# Margin comments on the linear channel taper for uniform transport-limited growth

## The statement, with its conventions

SiCl₄, dilute in H₂, flows along $x$ through a wide channel. The silicon susceptor forms the floor and a flat, non-reacting plate forms the ceiling. The gap between them is $h(x)$, with $h(0)=h_0$. The volume flow per unit width is $Q=Uh$, where $U$ is the mean velocity over the gap and $U_0=U(0)$. The diffusivity of SiCl₄ in the gas is $D$. Growth is uniform along the susceptor when

$$h(x)=h_0-\mathrm{Sh}\,\frac{D\,x}{Q},\qquad \tan\theta=\mathrm{Sh}\,\frac{D}{U_0h_0},\qquad \mathrm{Sh}=2.43,$$

where $\theta$ is the small angle by which the susceptor rises towards the ceiling in the flow direction.

The comments use these premises:

- The state is steady, and the temperature, $D$ and $Q$ do not vary along the channel. Side walls are left out.
- The gap is thin and its slope small. The flow is viscous with a parabolic profile, and diffusion along $x$ is dropped against diffusion across the gap.
- The surface reaction is so fast that the SiCl₄ concentration $c$ vanishes at the susceptor. Each SiCl₄ molecule arriving there leaves one Si atom in a solid of constant density, so the growth rate is proportional to the molecular flux $J$ into the susceptor.
- At $x=0$ the concentration profile is already developed.

## Comment 1. "Sherwood number": which length, which concentration?

Let $\eta$ be the distance from the susceptor divided by $h$. The parabolic velocity is

$$u=\frac{Q}{h}f(\eta),\qquad f(\eta)=6\eta(1-\eta),\qquad \int_0^1 f\,d\eta=1 .$$

The concentration that enters a balance of transported molecules is weighted with the flow:

$$c_b=\int_0^1 f\,c\,d\eta .$$

With it, the transfer coefficient $k$ and the Sherwood number are defined by

$$J=k\,c_b,\qquad \mathrm{Sh}=\frac{kh}{D}.$$

The length in Sh is the gap $h$. If the hydraulic diameter $2h$ is used instead, the same $k$ belongs to the number 4.86. Putting that number into the taper formula without changing the length would double the tilt.

## Comment 2. First derivation: a balance with a local transfer coefficient

**Step 1: Sh in a parallel channel.** For constant $h$, convection along $x$ balances diffusion across the gap:

$$\frac{Q}{h}f\,\frac{\partial c}{\partial x}=\frac{D}{h^2}\frac{\partial^2c}{\partial\eta^2},\qquad c=0\ \text{at}\ \eta=0,\qquad \frac{\partial c}{\partial\eta}=0\ \text{at}\ \eta=1 .$$

A profile that keeps its shape has the form $c=A\,e^{-\lambda Dx/(Qh)}\,Y(\eta)$, with

$$Y''+\lambda fY=0,\qquad Y(0)=0,\qquad Y'(1)=0 .$$

The smallest $\lambda$ gives the slowest decay, so this mode is the developed profile. Integrating the equation from 0 to 1 gives $Y'(0)=\lambda\int_0^1 fY\,d\eta$. The flux is proportional to $Y'(0)$ and $c_b$ to $\int_0^1 fY\,d\eta$, with the same prefactor apart from $D/h$. Therefore $\mathrm{Sh}=\lambda$.

**Step 2: its value.** Set $z=2\eta-1$ and $\beta^2=3\lambda/8$. The equation becomes

$$\frac{d^2Y}{dz^2}+\beta^2(1-z^2)Y=0 .$$

Substituting $Y=e^{-\beta z^2/2}w(t)$ with $t=\beta z^2$ turns it into Kummer's equation,

$$t\,w''+\left(\tfrac12-t\right)w'-\tfrac{1-\beta}{4}\,w=0 .$$

With Kummer's function $M$, an even and an odd solution are

$$E(z)=e^{-\beta z^2/2}M\!\left(\tfrac{1-\beta}{4},\tfrac12,\beta z^2\right),\qquad O(z)=z\,e^{-\beta z^2/2}M\!\left(\tfrac{3-\beta}{4},\tfrac32,\beta z^2\right).$$

The combination $Y=O(1)E(z)+E(1)O(z)$ vanishes at the susceptor, $z=-1$, by parity. The condition at the ceiling, $z=1$, is then

$$O(1)E'(1)+E(1)O'(1)=\left.\frac{d(EO)}{dz}\right|_{z=1}=0 .$$

Its lowest positive root is $\beta=0.9547$, so $\mathrm{Sh}=8\beta^2/3=2.4304$.

**Step 3: the balance in the taper.** Assume that the same Sh holds at each position of the tapered channel, with the local gap. Then $k=\mathrm{Sh}\,D/h(x)$. What the gas loses between $x$ and $x+dx$ goes into the susceptor:

$$Q\frac{dc_b}{dx}=-J=-\mathrm{Sh}\,D\,\frac{c_b}{h}.$$

Uniform growth means that $J$ is constant. Since $J=\mathrm{Sh}\,D\,c_b/h$, the ratio $c_b/h$ must be constant:

$$c_b=c_0\frac{h}{h_0},$$

where $c_0=c_b(0)$. Insert this on both sides of the balance:

$$Q\,\frac{c_0}{h_0}\frac{dh}{dx}=-\mathrm{Sh}\,D\,\frac{c_0}{h_0}\quad\Longrightarrow\quad\frac{dh}{dx}=-\frac{\mathrm{Sh}\,D}{Q}.$$

The right side is constant, so $h$ falls linearly. With $Q=U_0h_0$ and $\tan\theta=-dh/dx$, the stated tilt follows.

## Comment 3. Second derivation: the concentration field in the tapered gap

This route uses neither a transfer coefficient nor a balance of $c_b$.

**Step 1: the flow follows lines of constant $\eta$.** Let the susceptor surface lie at $y=b(x)$ and the ceiling at $y=h_0$, so that $h=h_0-b$ and $\eta=(y-b)/h$. The stream function

$$\psi=Q\,(3\eta^2-2\eta^3)$$

gives $u=\partial\psi/\partial y=Qf/h$, which is the parabolic profile with the correct flow. The transverse velocity is

$$v=-\frac{\partial\psi}{\partial x}=-Qf\,\frac{\partial\eta}{\partial x}.$$

Write $c(x,y)=C(x,\eta)$. The chain rule gives

$$u\frac{\partial c}{\partial x}+v\frac{\partial c}{\partial y}
=\frac{Qf}{h}\left(\frac{\partial C}{\partial x}+\frac{\partial\eta}{\partial x}\frac{\partial C}{\partial\eta}\right)-\frac{Qf}{h}\frac{\partial\eta}{\partial x}\frac{\partial C}{\partial\eta}
=\frac{Qf}{h}\frac{\partial C}{\partial x}.$$

The transverse velocity has cancelled. The transport equation in the taper is

$$\frac{Q}{h}f\,\frac{\partial C}{\partial x}=\frac{D}{h^2}\frac{\partial^2C}{\partial\eta^2},$$

now with a variable $h(x)$ and with $x$ varied at fixed $\eta$.

**Step 2: impose uniform flux.** A developed profile has the form $C=A(x)G(\eta)$. Normalise it by $G'(0)=1$. To first order in the slope, the flux into the susceptor is $J=DA/h$, so uniform $J$ requires $A=Jh/D$. Inserting $C=(Jh/D)\,G$ gives

$$\frac{Q}{h}f\,\frac{J}{D}\frac{dh}{dx}\,G=\frac{J}{h}\,G''\quad\Longrightarrow\quad G''+s\,fG=0,\qquad s=-\frac{Q}{D}\frac{dh}{dx}.$$

Since $G$ and $f$ depend on $\eta$ alone, $s$ cannot depend on $x$. The gap is therefore linear in $x$, before any number has been computed.

**Step 3: find the slope.** The boundary conditions are $G(0)=0$ and $G'(1)=0$, so $s$ is an eigenvalue. By Sturm's oscillation theorem the lowest eigenfunction has no zero inside the gap, while every higher one has. A concentration cannot be negative, which selects the lowest eigenvalue. It is the minimum of the Rayleigh quotient

$$s=\min_{G(0)=0}\ \frac{\int_0^1 G'^2\,d\eta}{\int_0^1 f\,G^2\,d\eta},$$

and the minimisation itself produces $G'(1)=0$ as its natural boundary condition.

Take the trial function $G=a_1\eta+a_2\eta^2$. The matrices of numerator and denominator are

$$\begin{pmatrix}1&1\\1&\tfrac43\end{pmatrix},\qquad\begin{pmatrix}\tfrac3{10}&\tfrac15\\ \tfrac15&\tfrac17\end{pmatrix}.$$

The determinant of the first minus $s$ times the second must vanish:

$$\frac13-\frac{s}{7}+\left(\frac3{70}-\frac1{25}\right)s^2=0 .$$

The smaller root, 2.454, is an upper bound, because the trial functions are a subset of those admitted in the minimum. With powers of $\eta$ up to the sixth, the same procedure gives $s=2.4304$. Hence

$$\frac{dh}{dx}=-2.43\,\frac{D}{Q},$$

which is the result of the first derivation.

## Comment 4. Why may a parallel-channel Sh be used in a taper?

The second derivation supplies the reason. Define a stretched distance $\tau$ by $d\tau=D\,dx/(Qh)$. The transport equation in the taper becomes

$$f\,\frac{\partial C}{\partial\tau}=\frac{\partial^2C}{\partial\eta^2},$$

from which $h$ has disappeared. A parallel channel obeys the same equation with the same boundary conditions. The developed profile, and with it Sh, is therefore the same in both, within the stated premises.

## Comment 5. Uniform flux, yet not the "uniform-flux" Sherwood number

Since the taper makes the flux uniform, it is tempting to insert the Sherwood number of a parallel channel with uniform wall flux. That number belongs to a different boundary condition. In a parallel channel with constant $J$, the developed field falls everywhere at the rate $\partial c/\partial x=-J/Q$, including at the wall. Then

$$\frac{\partial^2c}{\partial\eta^2}=-\frac{Jh}{D}f,\qquad c-c_w=\frac{Jh}{D}\left(\eta-\eta^3+\frac{\eta^4}{2}\right),$$

where $c_w$ is the wall concentration. The flow-weighted mean of the bracket is $13/35$. With $k$ defined by $J=k(c_b-c_w)$, the Sherwood number is $35/13=2.69$.

Here $c_w$ varies along $x$, whereas transport-limited growth fixes it at zero. In the taper, the narrowing gap keeps the flux uniform while $c_w=0$ throughout. The applicable number is 2.43.

## Comment 6. What cancels what?

Sh does not depend on the velocity, so the acceleration of the gas does not by itself raise $k$. The coefficient $k=\mathrm{Sh}\,D/h$ rises because the diffusion path across the gap shortens. The concentration $c_b=c_0h/h_0$ falls in the same proportion as the path.

Take a model channel with $h_0=4$ cm, $U_0=50$ cm/s and a susceptor of length $L=40$ cm. For SiCl₄ in H₂, assume $D=3$ cm²/s and an inlet concentration $c_0=5 \times 10^{16}$ cm⁻³. The tilt is $\tan\theta=0.0365$, or $\theta=2.09$ degrees.

| $x$ | $h$ (cm) | $U$ (cm/s) | $k$ (cm/s) | $c_b$ (cm⁻³) |
|---|---|---|---|---|
| $0$ | 4 | 50 | 1.82 | 5 × 10¹⁶ |
| $L/2$ | 3.27 | 61.1 | 2.23 | 4.09 × 10¹⁶ |
| $L$ | 2.54 | 78.7 | 2.87 | 3.18 × 10¹⁶ |

In each row the product $kc_b$ is the same flux, $J=9.11 \times 10^{16}$ cm⁻² s⁻¹.

The consumed fraction of SiCl₄ is $1-c_b(L)/c_0=1-h(L)/h_0$, here 36.5 percent. The relative narrowing of the gap thus equals the conversion. Complete conversion would require the gap to close, at $x=h_0/\tan\theta=110$ cm.

## Comment 7. What if the tilt does not match the flow?

Let the gap be $h=h_0-mx$ with an arbitrary slope $m>0$. Dividing the balance $dc_b/dx=-\mathrm{Sh}\,Dc_b/(Qh)$ by $dh/dx=-m$ gives

$$\frac{d\ln c_b}{d\ln h}=p,\qquad p=\frac{\mathrm{Sh}\,D}{Qm},\qquad\frac{J(x)}{J(0)}=\left(\frac{h(x)}{h_0}\right)^{p-1}.$$

Growth is uniform for $p=1$. For $p>1$ the tilt is too small and growth falls downstream. For $p<1$ the tilt is too large and growth rises downstream.

Three cases in the model channel show the effect at $x=L$:

- **No tilt.** The balance with constant $h_0$ gives $J(L)/J(0)=e^{-\mathrm{Sh}\,DL/(Qh_0)}=0.695$.
- **Tilt computed with 35/13.** Then $p=0.903$ and $J(L)/J(0)=1.05$.
- **Correct tilt, but flow reduced to 9/10 of its design value.** Then $p=10/9$ and $J(L)/J(0)=0.951$.

The balance for a mismatched tilt gives the ratio $J(x)/J(0)$, plotted here along the model susceptor for the three cases, with $h_0=4$ cm, $D=3$ cm²/s and a design velocity $U_0=50$ cm/s. Without a tilt the growth rate falls steeply downstream, whereas the two smaller mismatches stay close to the horizontal line of uniform growth, one above it and one below.

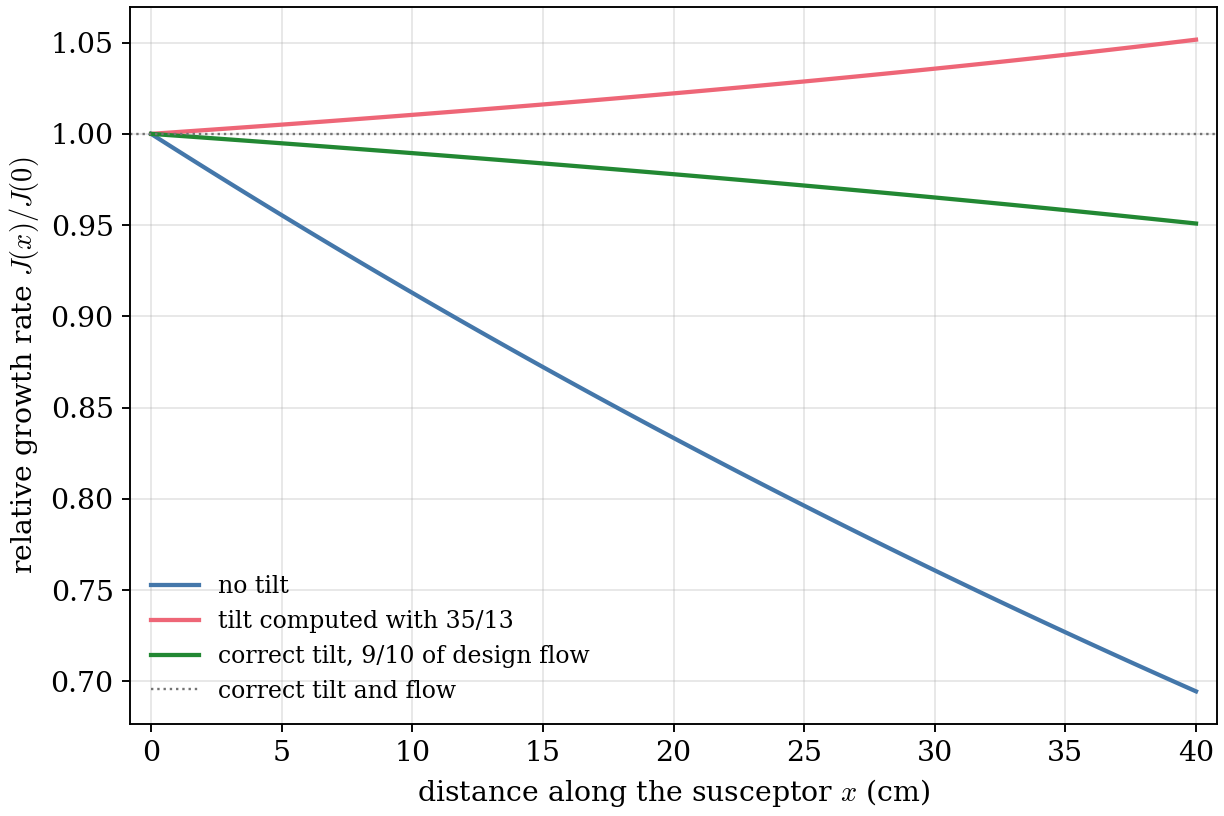

## Comment 8. "Developed": where does the taper begin?

If the profile at $x=0$ is not the developed one, it contains higher modes. The equation in $\tau$ gives each mode the factor $e^{-\lambda_n\tau}$, with $\lambda_1=\mathrm{Sh}$. The second root of the condition in Comment 2 gives $\lambda_2=23.6$. In the correct taper,

$$\tau=\int_0^x\frac{D\,dx'}{Q\,h(x')}=\frac{1}{\lambda_1}\ln\frac{h_0}{h(x)} .$$

The flux of the second mode, relative to that of the first, therefore changes along the taper by the factor $(h/h_0)^{\lambda_2/\lambda_1-1}$. At the end of the model susceptor this factor is 0.0193.

To reduce this mode before the taper begins, place a parallel section of gap $h_0$ with a reacting floor upstream. Over a length $\ell$ the relative share of the second mode falls by $e^{-(\lambda_2-\lambda_1)D\ell/(Qh_0)}$. A tenfold reduction requires

$$\ell=\frac{Qh_0\ln 10}{(\lambda_2-\lambda_1)D},$$

which is 29.0 cm in the model channel. The concentration $c_0$ is then the flow-weighted value at the end of this section.

## Comment 9. What each route assumes

Both routes use the premises listed at the start.

**The first route** adds a closure: the Sherwood number of a parallel channel holds locally in the taper. Once a constant Sh is granted, the linear shape follows from the balance alone, without the concentration field in the taper. The numerical value comes from the parallel-channel eigenvalue problem.

**The second route** does not assume this closure. It requires the thin-gap velocity field in the taper and a concentration profile of fixed shape in $\eta$. From these it obtains the linear gap and the slope together, and it proves the closure that the first route takes as given.